\section*{Quarter-power ripening of caps on a substrate}

\subsection*{Result}

Three-dimensional islands of fixed total volume that exchange atoms by diffusion over the substrate coarsen, in the self-similar state, as
\begin{equation}\label{eq:law}
\bar R^4-R_0^4=Kt,\qquad N=N_0\left(1+\frac{Kt}{R_0^4}\right)^{-3/4},
\end{equation}
\begin{equation}\label{eq:K}
K=\frac{27\langle u\rangle^4}{128}\,\frac{Dc_\infty\Omega\ell}{f\Lambda_0},\qquad
\ell=\frac{2\gamma\Omega}{k_BT},\qquad \langle u\rangle=1.034,
\end{equation}
if the logarithm $\Lambda=\ln[L/(\bar R\sin\theta)]$, with $L=(\pi N)^{-1/2}$, is held at its initial value $\Lambda_0$. Thus $N\propto t^{-3/4}$ for $Kt\gg R_0^4$. If $\Lambda$ follows the coarsening,
\begin{equation}\label{eq:run}
\bar R^4\left(\Lambda-\tfrac18\right)-R_0^4\left(\Lambda_0-\tfrac18\right)=\Lambda_0Kt,\qquad
\Lambda=\Lambda_0+\tfrac12\ln\frac{\bar R}{R_0}.
\end{equation}
Here $\bar R$ is the mean radius of curvature, $N$ the number of islands per area, and the index $0$ marks $t=0$. Further, $\theta$ is the contact angle, $f=(2-3\cos\theta+\cos^3\theta)/4$, $\gamma$ the island surface energy, $\Omega$ the atomic volume, $D$ the adatom diffusivity and $c_\infty$ the adatom density in equilibrium with bulk island material.

The premises are:
\begin{enumerate}
\item The islands are immobile, separate spherical caps with isotropic $\gamma$ and the equilibrium angle $\theta$.
\item Their volume per substrate area, $h$, is constant: no atoms enter or leave the surface, and $\Omega c_\infty\ll h$.
\item Each rim is in equilibrium with the adjacent adatoms. The Gibbs--Thomson relation is linearised ($\ell\ll\bar R$).
\item Diffusion is quasi-steady ($L^2/D\ll\bar R^4/K$). The adatom density reaches a common value $\bar c$ at distance $L>\bar R\sin\theta$, and all islands share one logarithm $\Lambda$.
\item From $t=0$ the size distribution is the self-similar one selected by the Lifshitz--Slyozov condition: the drift of the scaled radius has a double zero at the upper end of the distribution.
\end{enumerate}

\subsection*{Problem}

Sn islands on Si, of equivalent thickness $h=0.5$~nm and mean radius $R_0=50$~nm, are annealed at $150\,^\circ$C for $t=10^{5}$~s. Describe them by the model above with the assumed parameters $\theta=60^\circ$, $\gamma=0.6$~J\,m$^{-2}$, $\Omega=0.027$~nm$^3$, $D=10^{-6}$~cm$^2$\,s$^{-1}$ and $c_\infty=10^{10}$~cm$^{-2}$. The results are those of this model.

Find (a) $N_0$ and $K$; (b) the final mean radius and density at fixed $\Lambda$; (c) the same with varying $\Lambda$.

\subsection*{Solution}

\paragraph{One island.}
A cap of curvature radius $R$ has contact radius $a=R\sin\theta$ and volume $V=4\pi fR^3/3$. With Young's equation, its interfacial free energy relative to the bare substrate is $G=4\pi f\gamma R^2$. Its chemical potential therefore exceeds the bulk value by $\Omega\,dG/dV=2\gamma\Omega/R$, and the adatom density at the rim is $c_R=c_\infty(1+\ell/R)$.

The radial solution of Laplace's equation in the plane is
\begin{equation}
c(r)=c_R+(\bar c-c_R)\frac{\ln(r/a)}{\ln(L/a)}.
\end{equation}
With $\ln(L/a)$ replaced by $\Lambda$, the island gains $2\pi D(\bar c-c_R)/\Lambda$ atoms per unit time. Define the critical radius $R_c$ by $\bar c=c_\infty(1+\ell/R_c)$. Equating $\Omega$ times the gain to $4\pi fR^2\,dR/dt$ gives
\begin{equation}\label{eq:growth}
R^3\frac{dR}{dt}=B\left(\frac{R}{R_c}-1\right),\qquad B=\frac{Dc_\infty\Omega\ell}{2f\Lambda}.
\end{equation}

\paragraph{Scaling.}
Put $u=R/R_c$ and $\tau=\ln[R_c/R_c(0)]$. Equation~\eqref{eq:growth} becomes
\begin{equation}
\frac{du}{d\tau}=-w(u),\qquad w=\frac{u^4-\nu(u-1)}{u^3},\qquad
\nu=\frac{B}{R_c^3\,dR_c/dt}.
\end{equation}
Self-similarity requires constant $\nu$, whether or not $B$ depends on time. The double zero of premise~5 requires $u^4=\nu(u-1)$ and $4u^3=\nu$, so it lies at $u=4/3$, with $\nu=256/27$. Hence
\begin{equation}\label{eq:Rc}
\frac{dR_c^4}{dt}=\frac{4B}{\nu}=\frac{27}{64}B.
\end{equation}

\paragraph{Distribution.}
Let $P(u)$ be the normalised size distribution, with averages $\langle\cdots\rangle$, so that $\bar R=\langle u\rangle R_c$. Fixed volume means
\begin{equation}\label{eq:h}
h=\frac{4\pi}{3}f\,\frac{\langle u^3\rangle}{\langle u\rangle^3}\,N\bar R^3,
\end{equation}
so $N\propto\bar R^{-3}\propto e^{-3\tau}$. The continuity equation for $NP$ then reads $d(wP)/du=-3P$. Its solution is $P=3S/w=-dS/du$, where $S=\exp(-3\int_0^u du'/w)$ is the fraction of islands above $u$. With $x=3u/4$,
\begin{equation}
\frac{du}{w}=\frac{x^3\,dx}{(1-x)^2(x^2+2x+3)},
\end{equation}
and partial fractions give
\begin{equation}
\begin{split}
\ln S={}&-\frac{x}{2(1-x)}-\frac76\ln(1-x)-\frac{11}{12}\ln\frac{x^2+2x+3}{3}\\
&-\frac{1}{6\sqrt2}\arctan\frac{\sqrt2\,x}{3+x}.
\end{split}
\end{equation}
Numerical integration of $\langle u^k\rangle=k\int_0^{4/3}u^{k-1}S\,du$ yields $\langle u\rangle=1.034$ and $\langle u^3\rangle=1.176$.

\paragraph{Time dependence.}
Multiplying Eq.~\eqref{eq:Rc} by $\langle u\rangle^4$ gives
\begin{equation}\label{eq:rate}
4\bar R^3\Lambda\,\frac{d\bar R}{dt}=\Lambda_0K,
\end{equation}
with $K$ from Eq.~\eqref{eq:K}. For $\Lambda=\Lambda_0$, integration and $N\propto\bar R^{-3}$ give Eq.~\eqref{eq:law}. For varying $\Lambda$, note that $L\propto\bar R^{3/2}$, so $\Lambda=\Lambda_0+\frac12\ln(\bar R/R_0)$. Then $4\bar R^3\Lambda$ is the derivative of $\bar R^4(\Lambda-\frac18)$ with respect to $\bar R$, and Eq.~\eqref{eq:rate} integrates to Eq.~\eqref{eq:run}.

\paragraph{(a) Initial state.}
At $T=423.15$~K, $k_BT=5.84 \times 10^{-21}$~J and $\ell=5.55$~nm. With $f=0.156$, Eq.~\eqref{eq:h} gives a mean island volume of $8.71 \times 10^{4}$~nm$^3$ and $N_0=5.74 \times 10^{8}$~cm$^{-2}$. Hence $L_0=235$~nm, $R_0\sin\theta=43.3$~nm and $\Lambda_0=1.69$. The rate constant is
\begin{equation}
\begin{split}
K&=0.241\times\frac{(10000\ \mathrm{s^{-1}})(0.027\ \mathrm{nm^3})(5.55\ \mathrm{nm})}{0.156\times 1.69}\\
&=1360\ \mathrm{nm^4\,s^{-1}},
\end{split}
\end{equation}
and $R_0^4/K=4580$~s. The ratios taken as small in premises 2--4 are initially $\Omega c_\infty/h=5.4 \times 10^{-6}$, $\ell/R_0=0.11$ and $KL_0^2/(DR_0^4)=1.2 \times 10^{-7}$.

\paragraph{(b) Fixed logarithm.}
With $Kt/R_0^4=21.8$, Eq.~\eqref{eq:law} gives
\begin{equation}
\bar R=109\ \mathrm{nm},\qquad N=5.50 \times 10^{7}\ \mathrm{cm^{-2}}.
\end{equation}

\paragraph{(c) Varying logarithm.}
The root of Eq.~\eqref{eq:run} is $\bar R/R_0=2.11$, at which $\Lambda=2.07$. Therefore
\begin{equation}
\bar R=106\ \mathrm{nm},\qquad N=N_0(R_0/\bar R)^3=6.11 \times 10^{7}\ \mathrm{cm^{-2}}.
\end{equation}
The growth of $\Lambda$ slows the exchange of atoms: the radius is $3.4\,\%$ smaller and the density $11\,\%$ larger than in (b).

The island density $N$ is plotted against the annealing time on logarithmic axes, for $h=0.5$~nm, $R_0=50$~nm, a temperature of $150\,^\circ$C and the assumed parameters of the problem. At fixed $\Lambda$ it stays near $N_0$ for $t\ll R_0^4/K=4580$~s and approaches the straight line $N\propto t^{-3/4}$ at long times. With varying $\Lambda$ it falls slightly more slowly, so the ratio of the two densities grows as the islands coarsen.

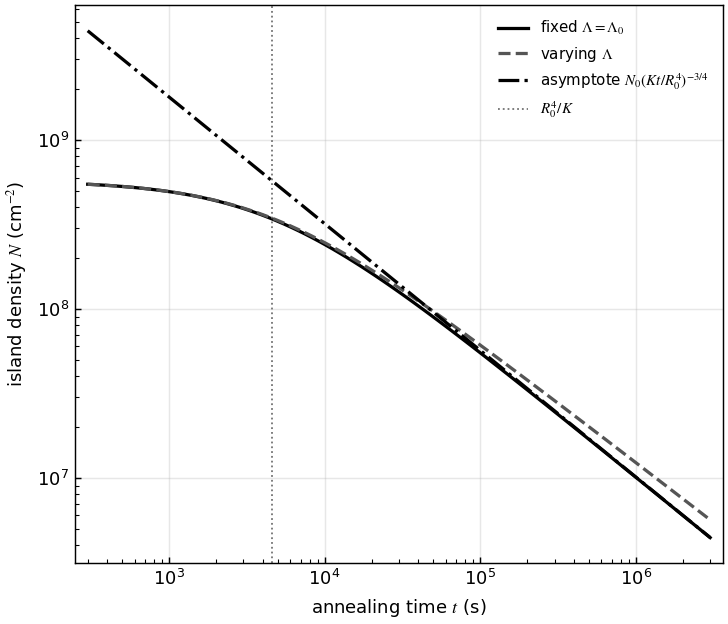

